# Which diffusion coefficient belongs in Fick's law for O on W(110) near an ordered phase?

**Question.** I model O on W(110) as a lattice gas with repulsion between adatoms. My trajectories give two things: the mean square displacement of a tagged adatom, and that of the sum of all displacements. Divided by time, they disagree. I want the coefficient that governs the decay of a coverage gradient, close to the coverage where the adlayer orders. Which of the two do I use, and what do the fluctuations of the adatom number have to do with it?

## Answer

Use the summed displacement and multiply by the thermodynamic factor:

$$D_c = D_J\,\Gamma,\qquad \Gamma=\frac{d(\mu/kT)}{d\ln\theta}=\frac{\langle N\rangle}{\langle(\delta N)^2\rangle}.$$

The problems below build this up and then apply it to a model adlayer.

**Conventions.** The temperature $T$ is uniform and the substrate is at rest. The axis $x$ is a principal axis of the diffusion tensor in the surface. The coverage $\theta$ is the number of adatoms per site, $\rho$ is their number per area, and $\rho\propto\theta$. For $N$ adatoms on a periodic surface, $\Delta x_i$ is the unwrapped displacement of adatom $i$ in time $t$, and $X=\sum_i\Delta x_i$. The jump coefficient and the tracer coefficient are

$$D_J=\lim_{t\to\infty}\frac{\langle X^2\rangle}{2Nt},\qquad D^*=\lim_{t\to\infty}\frac{\langle \Delta x_i^2\rangle}{2t},$$

with averages at equilibrium. Both limits are taken to exist. Since the centre of mass moves by $X/N$, $D_J$ is $N$ times the diffusion coefficient of the centre of mass.

### Problem 1: the response to a force

A weak force $f$ along $x$ is switched on for every adatom at $t=0$, when the layer is at equilibrium. The dynamics obeys local detailed balance. Find the mean drift.

**Solution.** Let a path lead from a state of energy $H_0$ to one of energy $H_1$. Local detailed balance sets the ratio of the transition probabilities of the path and its reverse to $e^{-(H_1-H_0-fX)/kT}$. (Momenta, if the state contains them, are reversed too.) The equilibrium weights of the two starting states have the ratio $e^{(H_1-H_0)/kT}$. The energies cancel in the product. Summing over all paths with the same $X$ gives

$$P_f(X)=P_f(-X)\,e^{fX/kT}.$$

Now pair the contributions of $X$ and $-X$ to the mean. Because $1-e^{-y}=(1+e^{-y})\tanh(y/2)$,

$$\langle X\rangle_f=\left\langle X\tanh\frac{fX}{2kT}\right\rangle_f .$$

To first order in $f$ this is $\langle X\rangle_f=f\langle X^2\rangle/2kT$, with the average on the right taken at $f=0$. Dividing by $Nt$ and letting $t$ grow gives the drift velocity per adatom,

$$v=\frac{D_J}{kT}f .$$

The linear steady response is understood as this limit: first small $f$, then long $t$. The force acts on all adatoms, so the summed displacement enters.

### Problem 2: from drift to Fick's law

Assume local equilibrium and a coverage that varies slowly in space. Find $D_c$ in $j=-D_c\,\partial\rho/\partial x$.

**Solution.** Add a static, slowly varying potential $U(x)$. The force is $f=-U'$, and the flux to first order is

$$j=-D_c\frac{\partial\rho}{\partial x}+\rho\frac{D_J}{kT}f .$$

At equilibrium $j=0$ and $\mu(\rho)+U(x)$ is constant, so $f=(d\mu/d\rho)\,\partial\rho/\partial x$. Inserting this,

$$D_c=D_J\,\frac{\rho}{kT}\frac{d\mu}{d\rho}=D_J\,\frac{d(\mu/kT)}{d\ln\theta}=D_J\Gamma .$$

The last step uses $\rho\propto\theta$. The derivative is taken at constant $T$.

### Problem 3: the factor as a number fluctuation

An area with a fixed number $M$ of sites exchanges adatoms with a reservoir at chemical potential $\mu$. Express $\Gamma$ through the statistics of $N$.

**Solution.** The probability of $N$ adatoms is proportional to $Z_N e^{N\mu/kT}$, where $Z_N$ is the canonical partition function. Differentiating the mean at constant $T$ and $M$,

$$\frac{\partial\langle N\rangle}{\partial(\mu/kT)}=\langle N^2\rangle-\langle N\rangle^2=\langle(\delta N)^2\rangle .$$

With $\theta=\langle N\rangle/M$,

$$\Gamma=\langle N\rangle\frac{\partial(\mu/kT)}{\partial\langle N\rangle}=\frac{\langle N\rangle}{\langle(\delta N)^2\rangle}.$$

The area is taken large enough for its $\mu(\theta)$ to be that of Problem 2. Small number fluctuations mean a large $\Gamma$. Note that $N$ fluctuates here, in an open area, while it is fixed in the definition of $D_J$.

### Problem 4: when may the tracer coefficient replace $D_J$?

**Solution.** Square the sum $X$ and separate equal from unequal indices:

$$D_J=D^*+C,\qquad C=\lim_{t\to\infty}\frac{1}{2Nt}\sum_{i\ne j}\langle\Delta x_i\,\Delta x_j\rangle .$$

If the trajectories have velocities $v_i$ with integrable, stationary correlations, then

$$\sum_{i\neq j}\langle\Delta x_i\Delta x_j\rangle=2\int_0^t(t-\tau)\sum_{i\ne j}\langle v_i(0)v_j(\tau)\rangle\,d\tau ,$$

and therefore

$$C=\frac1N\sum_{i\ne j}\int_0^\infty\langle v_i(0)v_j(\tau)\rangle\,d\tau .$$

So $D_c=D^*\Gamma$ holds if and only if $C=0$, given that $\Gamma$ is finite and positive. The individual cross-correlations need not vanish, but their summed time integral must.

### Problem 5: a check on a solvable row

Adatoms sit on a closed row of $M$ sites with spacing $a$. Each tries to jump at rate $\nu$ to either neighbouring site and succeeds if that site is empty. There is no other interaction. Find $D_c$, $D_J$ and $D^*$ independently.

**Solution.** *Collective.* Let $n_i$ be 0 or 1. The net flow from site $i$ to $i+1$ is $\nu\langle n_i(1-n_{i+1})-n_{i+1}(1-n_i)\rangle=\nu\langle n_i-n_{i+1}\rangle$. The products cancel, and the mean occupation obeys

$$\frac{d\langle n_i\rangle}{dt}=\nu\big(\langle n_{i+1}\rangle+\langle n_{i-1}\rangle-2\langle n_i\rangle\big).$$

For slow variation this is Fick's law with $D_c=\nu a^2$.

*Jump.* In any configuration the mean rate of change of $X$ is $\nu a\sum_i(n_i-n_{i+1})=0$ on the closed row. Successive jumps therefore contribute to $\langle X^2\rangle$ without cross terms, each by $a^2$. All configurations with $N$ adatoms are equally likely, so a given site is filled and its right neighbour empty with probability $N(M-N)/[M(M-1)]$. With $M$ bonds and two directions,

$$D_J=\nu a^2\,\frac{M-N}{M-1}\;\longrightarrow\;\nu a^2(1-\theta)\quad(M\to\infty).$$

*Product.* Independent sites give $\langle(\delta N)^2\rangle=M\theta(1-\theta)$, so $\Gamma=1/(1-\theta)$. The product $D_J\Gamma=\nu a^2$ agrees with the direct result.

*Tracer.* Adatoms on the row cannot pass each other. The displacements of any two differ by less than the circumference $Ma$, so $\Delta x_i$ differs from $X/N$ by a bounded amount. At long times

$$D^*=\lim_{t\to\infty}\frac{\langle X^2\rangle}{2N^2t}=\frac{D_J}{N}.$$

Here the tracer coefficient is too small by a factor $N$, and the missing part is $C=D_J(1-1/N)$.

### Problem 6: the thermodynamic factor near an ordered phase

Now the adlayer. I use a model lattice gas of the O on W(110) kind, so its results belong to the model. The surface is divided into cells of $M$ sites, with $M$ large and each cell narrow on the scale of the coverage variation. Half of the sites form sublattice A and half sublattice B, with occupations $a$ and $b$ (here $a$ is no longer a spacing). An adatom on A has the energy $wb$, and one on B the energy $wa$, with an assumed $w>0$. Ordered means $a\neq b$. Find $\Gamma$ on both sides of the ordering threshold.

**Solution.** Put $g=w/kT$ and $s(y)=y\ln y+(1-y)\ln(1-y)$. Counting the arrangements on each sublattice with Stirling's formula gives, up to a term linear in $N$,

$$\frac{F}{kT}=\frac M2\big[s(a)+s(b)+g\,ab\big],\qquad \theta=\frac{a+b}2 .$$

*Threshold.* At fixed $\theta$ write $a=\theta+\eta$, $b=\theta-\eta$. The terms in $\eta$ are

$$\frac{F}{MkT}=\text{const}+\frac12\left[\frac1{\theta(1-\theta)}-g\right]\eta^2+\sum_{k\ge2}\frac{s^{(2k)}(\theta)}{(2k)!}\eta^{2k}.$$

The derivatives $s^{(2k)}$ are positive. The layer is thus disordered for $g\,\theta(1-\theta)\le1$. Beyond that there is one minimum with $\eta>0$ and its mirror image, and $\eta$ grows continuously from zero. For $g>4$ the order extends from

$$\theta_c=\tfrac12\left(1-\sqrt{1-4/g}\right)$$

to $1-\theta_c$.

*Disordered side.* With $a=b=\theta$, $\mu/kT=\ln[\theta/(1-\theta)]+g\theta$ up to a constant, and

$$\Gamma=\frac1{1-\theta}+g\theta .$$

*Ordered side.* Both sublattices have the same chemical potential,

$$\frac{\mu}{kT}=\ln\frac a{1-a}+gb=\ln\frac b{1-b}+ga .$$

Let $A=a(1-a)$ and $B=b(1-b)$. Differentiating gives $d(\mu/kT)=da/A+g\,db=db/B+g\,da$. Solving for $da$ and $db$,

$$\frac{\langle(\delta N)^2\rangle}{M}=\frac{d\theta}{d(\mu/kT)}=\frac{A+B-2gAB}{2(1-g^2AB)},\qquad \Gamma=\frac{2\theta(1-g^2AB)}{A+B-2gAB}.$$

Interchanging A and B leaves $N$ unchanged, so the two mirror states share this variance.

*Sign.* Write $\ln[a/(1-a)]=l+d$ and $\ln[b/(1-b)]=l-d$. Equal chemical potentials require $g=2d/(a-b)$, which yields $g\sqrt{AB}=d/\sinh d<1$. Then $A+B\ge2\sqrt{AB}>2gAB$, and $\Gamma$ is positive. Since $\mu$ rises with $\theta$ in both phases and is continuous at the threshold, the layer does not split into regions of different coverage.

*At the threshold.* Let $p=\theta_c(1-\theta_c)=1/g$. For small $d$,

$$\begin{aligned}(\sqrt A-\sqrt B)^2&\simeq p(1-4p)d^2,\\ 1-d/\sinh d&\simeq d^2/6,\\ 1-d^2/\sinh^2d&\simeq d^2/3.\end{aligned}$$

Since $A+B-2gAB=(\sqrt A-\sqrt B)^2+2\sqrt{AB}\,(1-d/\sinh d)$, the variance per site tends to $2p(1-3p)$ from the ordered side. From the disordered side it is $p/2$. Hence

$$\Gamma_{\rm dis}=2g\theta_c,\qquad \Gamma_{\rm ord}=\frac{g^2\theta_c}{2(g-3)},\qquad \frac{\Gamma_{\rm ord}}{\Gamma_{\rm dis}}=\frac{g}{4(g-3)}<1\quad(g>4).$$

On entering the ordered phase, $\Gamma$ drops: a change of $\mu$ now also changes the degree of order, which makes the coverage more responsive.

### Problem 7: the collective coefficient of the model adlayer

Take $T=$ 600 K and an assumed $w=$ 0.3 eV. Made-up trajectory readings over 1 ms, assumed to lie in the long-time regime, are:

| $\theta$ | $\langle X^2\rangle/N$ (nm²) | $\langle\Delta x_i^2\rangle$ (nm²) |
|---|---|---|
| 0.2 | 24 | 20 |
| 0.3 | 18 | 12 |
| 0.5 | 8 | 2 |

The order within a cell is assumed to relax faster than the coverage gradient, so that the equilibrium $\Gamma$ applies. Find $D_c$ and the error made with $D^*$.

**Solution.** Here $g=$ 5.80, and the threshold is $\theta_c=$ 0.221. The first coverage lies on the disordered side, the other two in the ordered phase. At the threshold $\Gamma$ falls from 2.57 to 1.33.

At the second coverage, the minimum of $F$ gives the occupations $a=$ 0.525 and $b=$ 0.0752. At the third, $a=$ 0.919 and $b=$ 0.0807. The formulas of Problem 6 then supply $\Gamma$, and the readings divided by $2t$ supply $D_J$ and $D^*$. All coefficients are in nm²/ms:

| $\theta$ | $\langle(\delta N)^2\rangle/\langle N\rangle$ | $\Gamma$ | $D_J$ | $D^*$ | $D_c=D_J\Gamma$ | $D^*\Gamma$ |
|---|---|---|---|---|---|---|
| 0.2 | 0.415 | 2.41 | 12 | 10 | 28.9 | 24.1 |
| 0.3 | 0.471 | 2.12 | 9 | 6 | 19.1 | 12.7 |
| 0.5 | 0.104 | 9.64 | 4 | 1 | 38.6 | 9.64 |

At half coverage $D_J$ is the smallest of the three, yet $D_c$ is the largest. The nearly filled and nearly empty sublattices suppress the number fluctuations, and the large $\Gamma$ outweighs the slow jumps.

The step from the occupations to $\Gamma$, made above with the formulas of Problem 6, is plotted against coverage for $T=$ 600 K and $w=$ 0.3 eV, together with the disordered formula continued past the threshold. In the equilibrium layer $\Gamma$ drops at $\theta_c$ and then climbs steeply towards half coverage. Order thus first lowers $\Gamma$ below the continued curve and later raises it above.

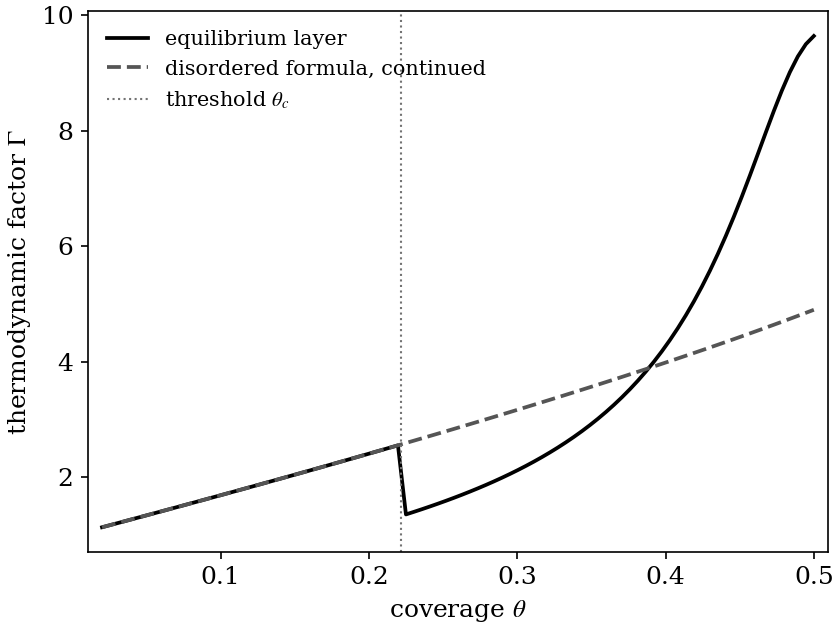

The tracer coefficient gives the fraction $D^*/D_J$ of the correct $D_c$, which is 0.833 at the first coverage and 0.250 at half coverage. The rest is the cross-correlation term $C$ of Problem 4. For your gradient, then, take the summed displacement for $D_J$, and take $\Gamma$ from the isotherm or from the variance of $N$ in an open area.